\section*{Lowest wall temperature for a sublimation-limited clean}

Fluorine atoms turn a zirconium oxide film on a chamber wall into solid $\mathrm{ZrF_4}$, which leaves by sublimation into vacuum. Let $J$ be the molar flux of product that must leave, and $\Phi(T)$ the molar flux that the wall at temperature $T$ can deliver. The task is to find the lowest $T$ with $\Phi(T)\ge J$. The result to be derived is
\begin{equation}
T_{\min}=-\frac{2L}{R\,W_{-1}(-2c^2)},\qquad
c=\frac{J\sqrt{2\pi ML}}{s\,p^*},\qquad 0<c<\frac{1}{\sqrt{2\mathrm e}},
\label{eq:result}
\end{equation}
where $W_{-1}$ is the lower real branch of the Lambert function, $L$ the molar enthalpy of sublimation, $M$ the molar mass of the vapour, $s$ the sticking coefficient and $p^*$ the prefactor of the vapour pressure.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wall is flat and has one constant temperature $T$. Solid product covers it until the clean ends, so that sublimation sets the rate.
\item The vapour is an ideal gas of single molecules of mass $m$, with $M=N_{\mathrm A}m$.
\item $L>0$ does not depend on $T$. The molar volume of the solid is set to zero beside that of the vapour.
\item Of the molecules that strike the solid, a fraction $s$ sticks and the rest is reflected. Here $0<s\le 1$, and $s$ depends neither on $T$ nor on the speed and angle of arrival.
\item The solid emits at a rate fixed by its temperature, whether vapour is present or not. In vacuum no emitted molecule returns.
\end{enumerate}

Fluxes are counted per unit wall area, in moles per time, and are positive. Temperatures are absolute, $\ln$ is the natural logarithm, and $R=N_{\mathrm A}k_{\mathrm B}$.

\subsection*{Step 1: vapour pressure of the solid}

Solid (index s) and vapour (index g) coexist when their molar Gibbs energies are equal. Along the coexistence line the changes of both are equal too:
\begin{equation}
-S_{\mathrm s}\,dT+V_{\mathrm s}\,dp=-S_{\mathrm g}\,dT+V_{\mathrm g}\,dp .
\end{equation}
Sublimation at coexistence is reversible, hence $S_{\mathrm g}-S_{\mathrm s}=L/T$. Solving for the slope gives the Clapeyron equation,
\begin{equation}
\frac{dp}{dT}=\frac{L}{T\,(V_{\mathrm g}-V_{\mathrm s})}.
\end{equation}
Premises 2 and 3 give $V_{\mathrm g}=RT/p$ and $V_{\mathrm s}=0$, so
\begin{equation}
\frac{d\ln p}{dT}=\frac{L}{RT^2}.
\end{equation}
Let $p_{\mathrm r}$ be the vapour pressure at a reference temperature $T_{\mathrm r}$. With constant $L$, integration from $T_{\mathrm r}$ to $T$ yields
\begin{equation}
\ln\frac{p}{p_{\mathrm r}}=\frac{L}{R}\left(\frac1{T_{\mathrm r}}-\frac1T\right).
\end{equation}
Collecting the constant factors,
\begin{equation}
p(T)=p^*\mathrm e^{-L/RT},\qquad p^*=p_{\mathrm r}\,\mathrm e^{L/RT_{\mathrm r}} .
\label{eq:vp}
\end{equation}
The constant $p^*$ is the formal limit of this law for $T\to\infty$.

\subsection*{Step 2: rate of arrival at equilibrium}

Let the solid first be in equilibrium with its vapour, of number density $n$. The velocity component $v$ towards the wall has the Maxwell distribution
\begin{equation}
f(v)=\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;\mathrm e^{-mv^2/2k_{\mathrm B}T}.
\end{equation}
Molecules with $v>0$ reach the wall, and those near $v$ contribute $n\,v f(v)\,dv$ to the number striking unit area in unit time. The total is
\begin{equation}
n\int_0^\infty v f(v)\,dv
=n\sqrt{\frac{m}{2\pi k_{\mathrm B}T}}\;\frac{k_{\mathrm B}T}{m}
=n\sqrt{\frac{k_{\mathrm B}T}{2\pi m}} .
\end{equation}
The ideal gas law $n=p/k_{\mathrm B}T$ turns this into $p/\sqrt{2\pi mk_{\mathrm B}T}$. Division by $N_{\mathrm A}$ gives the molar flux of arrival,
\begin{equation}
\frac{p}{N_{\mathrm A}\sqrt{2\pi m k_{\mathrm B}T}}=\frac{p}{\sqrt{2\pi MRT}},
\end{equation}
because $N_{\mathrm A}^2\,mk_{\mathrm B}=MR$.

\subsection*{Step 3: flux into vacuum}

At equilibrium the amount of solid is constant, so emission balances the part of the arriving flux that sticks. Reflected molecules cancel from this balance. By premise 5 the emission stays the same when the vapour is pumped away, and nothing returns. The flux into vacuum is therefore
\begin{equation}
\Phi(T)=\frac{s\,p(T)}{\sqrt{2\pi MRT}}
=\frac{s\,p^*\,\mathrm e^{-L/RT}}{\sqrt{2\pi MRT}} .
\label{eq:flux}
\end{equation}

\subsection*{Step 4: dimensionless form}

Define $x=L/RT$. Then $RT=L/x$, and \eqref{eq:flux} becomes
\begin{equation}
\Phi=\frac{s\,p^*}{\sqrt{2\pi ML}}\;g(x),\qquad g(x)=\sqrt{x}\,\mathrm e^{-x}.
\label{eq:g}
\end{equation}
The condition $\Phi=J$ reads
\begin{equation}
\sqrt{x}\,\mathrm e^{-x}=c,\qquad c=\frac{J\sqrt{2\pi ML}}{s\,p^*}.
\label{eq:c}
\end{equation}
The product $J\sqrt{ML}$ has the dimension of a pressure, so $c$ is a pure number. All data of the problem enter $x$ through $c$.

\subsection*{Step 5: when a solution exists}

The derivative
\begin{equation}
g'(x)=\left(\tfrac12-x\right)\frac{\mathrm e^{-x}}{\sqrt x}
\end{equation}
is positive for $x<\tfrac12$ and negative for $x>\tfrac12$. Thus $g$ rises from 0 to $g(\tfrac12)=1/\sqrt{2\mathrm e}$ and then falls towards 0.

Since $x$ falls as $T$ rises, the flux rises with temperature for $T<2L/R$ and falls for $T>2L/R$. Its largest value is
\begin{equation}
\Phi_{\max}=\Phi(2L/R)=\frac{s\,p^*}{\sqrt{4\pi\mathrm e\,ML}} .
\end{equation}
Three cases follow:
\begin{itemize}
\item $c>1/\sqrt{2\mathrm e}$: no temperature gives the required flux.
\item $c=1/\sqrt{2\mathrm e}$: the one solution is $T=2L/R$.
\item $0<c<1/\sqrt{2\mathrm e}$: there are two solutions, $T_-<2L/R<T_+$, and $\Phi(T)\ge J$ holds on the interval $T_-\le T\le T_+$.
\end{itemize}
In the third case the lowest admissible temperature is $T_{\min}=T_-$. This is the root with $x>\tfrac12$.

\subsection*{Step 6: inversion}

Both sides of \eqref{eq:c} are positive, so squaring neither adds nor removes a solution:
\begin{equation}
x\,\mathrm e^{-2x}=c^2 .
\end{equation}
Multiply by $-2$ and set $w=-2x$:
\begin{equation}
w\,\mathrm e^{w}=-2c^2,\qquad w<0 .
\label{eq:w}
\end{equation}
The function $w\mathrm e^w$ has the derivative $(1+w)\mathrm e^w$. On $w\le-1$ it decreases strictly from 0 (approached for $w\to-\infty$) to $-1/\mathrm e$. On $-1\le w<0$ it increases strictly from $-1/\mathrm e$ towards 0. Each part has an inverse: $W_{-1}$ with values $\le-1$, and $W_0$ with values $\ge-1$.

For $0<c<1/\sqrt{2\mathrm e}$ the right side of \eqref{eq:w} lies strictly between $-1/\mathrm e$ and 0, so each branch supplies one root. With $T=L/(Rx)=-2L/(Rw)$ they are
\begin{equation}
T_-=-\frac{2L}{R\,W_{-1}(-2c^2)},\qquad
T_+=-\frac{2L}{R\,W_{0}(-2c^2)} .
\end{equation}
On the lower branch $w<-1$, hence $x>\tfrac12$ and $T_-<2L/R$. On the upper branch $-1<w<0$, hence $T_+>2L/R$. By Step 5 the lower branch gives $T_{\min}$, which proves \eqref{eq:result}.

\subsection*{Step 7: evaluation by logarithms}

Put $y=-W_{-1}(-2c^2)$, so $y>1$ and $y\,\mathrm e^{-y}=2c^2$. Taking logarithms,
\begin{equation}
y-\ln y=\lambda,\qquad \lambda=-\ln(2c^2)>1,\qquad T_{\min}=\frac{2L}{Ry}.
\label{eq:log}
\end{equation}
The left side has the derivative $1-1/y>0$ for $y>1$, so the solution there is unique. It is reached by the iteration
\begin{equation}
y_0=\lambda,\qquad y_{n+1}=\lambda+\ln y_n .
\label{eq:iter}
\end{equation}
Proof. All $y_n\ge\lambda>1$, because $\ln y_n>0$. Also $y_0=\lambda<\lambda+\ln y=y$, and $y_n<y$ implies $y_{n+1}<\lambda+\ln y=y$. So every iterate lies below $y$. With $\ln(1+a)\le a$,
\begin{equation}
0<y-y_{n+1}=\ln\frac{y}{y_n}\le\frac{y-y_n}{y_n}\le\frac{y-y_n}{\lambda}.
\end{equation}
Each step divides the error by at least $\lambda$, and the iteration converges.

The temperatures $T_n=2L/(Ry_n)$ satisfy $T_{\min}<T_n<2L/R$. They lie on the rising part of $\Phi$, so each $T_n$ already meets the flux requirement. Stopping early costs some extra heating but leaves no shortfall of flux.

\subsection*{Step 8: sensitivity}

From \eqref{eq:flux},
\begin{equation}
\frac{d\ln\Phi}{d\ln T}=\frac{L}{RT}-\frac12=x-\frac12 .
\end{equation}
At $T=T_{\min}$, where $2x=y$, inversion of this derivative gives
\begin{equation}
\frac{dT_{\min}}{d\ln J}=\frac{T_{\min}}{x-\frac12}=\frac{2T_{\min}}{y-1}.
\label{eq:sens}
\end{equation}
At fixed $M$ and $L$ the result depends on $J$, $s$ and $p^*$ through $J/(s\,p^*)$. Multiplying $s$ or $p^*$ by a factor greater than 1 therefore lowers $T_{\min}$ as much as dividing $J$ by the same factor does.

\subsection*{Step 9: required flux from film and time}

Let the oxide film have thickness $d$, mass density $\rho$ and molar mass $M_{\mathrm{ox}}$ per formula unit $\mathrm{ZrO_2}$. The premised reaction is
\begin{equation}
\mathrm{ZrO_2}+4\,\mathrm F\rightarrow\mathrm{ZrF_4}+\mathrm{O_2}.
\end{equation}
One mole of oxide yields one mole of fluoride, so $\rho d/M_{\mathrm{ox}}$ moles of product must leave each unit of area. At constant $T$ the flux is constant, and the film is gone within the time $t$ if $\Phi t\ge\rho d/M_{\mathrm{ox}}$. The required flux is
\begin{equation}
J=\frac{\rho\,d}{M_{\mathrm{ox}}\,t}.
\label{eq:J}
\end{equation}

\subsection*{Numerical illustration: $\mathrm{ZrF_4}$ from a model oxide film}

A film of 50 nm is to be removed in 600 s. The atomic masses are 91.224 amu for Zr, 18.998 amu for F and 15.999 amu for O. They give $M=$ 167.2 g/mol for $\mathrm{ZrF_4}$ and $M_{\mathrm{ox}}=$ 123.2 g/mol for $\mathrm{ZrO_2}$.

The other parameters are assumed:
\begin{itemize}
\item film density $\rho=$ 5 g/cm$^3$;
\item enthalpy of sublimation $L=$ 220 kJ/mol;
\item vapour pressure $p_{\mathrm r}=$ 1 Pa at $T_{\mathrm r}=$ 780 K;
\item sticking coefficient $s=$ 0.5.
\end{itemize}
The temperatures below thus belong to this model and are not measured properties of $\mathrm{ZrF_4}$.

Equation \eqref{eq:J} gives $J=$ 3.38 $\mu$mol/(m$^2$\,s). Equation \eqref{eq:vp} gives $\log_{10}(p^*/\mathrm{Pa})=$ 14.7. With \eqref{eq:c} these lead to $-\ln c=$ 39.65 and $\lambda=$ 78.61. The existence condition $c<1/\sqrt{2\mathrm e}$ is met. The iteration \eqref{eq:iter} runs as follows.

\begin{center}
\begin{tabular}{ccc}
$n$ & $y_n$ & $T_n$ (K)\\
\hline
0 & 78.610 & 673.19\\
1 & 82.975 & 637.78\\
2 & 83.029 & 637.37\\
\end{tabular}
\end{center}

The root of \eqref{eq:log} is $y=$ 83.029, that is, $W_{-1}(-2c^2)=-y$. The lowest wall temperature is
\begin{equation}
T_{\min}=\frac{2L}{Ry}=637.4\ \mathrm K .
\end{equation}
It lies below $2L/R$, as the lower branch demands. The vapour pressure of the model solid at this temperature is 0.505 mPa, and inserting it into \eqref{eq:flux} returns the required $J$.

The plot below shows $T_{\min}$ against the cleaning time $t$ for model films of thickness 5, 50 and 500 nm, with $\rho$, $L$, $p_{\mathrm r}$, $T_{\mathrm r}$ and $s$ held at the values assumed above. A shorter time or a thicker film calls for a hotter wall, but a tenfold change in either shifts $T_{\min}$ by only some tens of kelvin.

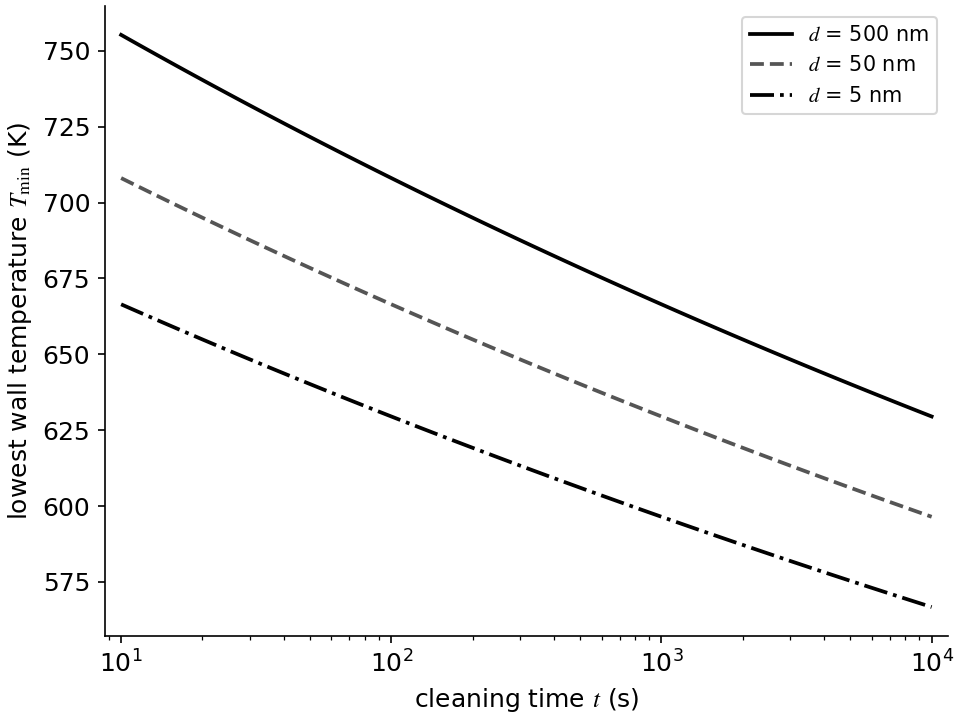

If the time is halved, $J$ and $c$ double. The first-order rise from \eqref{eq:sens} is $2T_{\min}\ln 2/(y-1)=$ 10.8 K. Solving \eqref{eq:log} again with $\lambda-\ln 4$ in place of $\lambda$ gives a rise of 11.0 K, to a wall temperature of 648.3 K.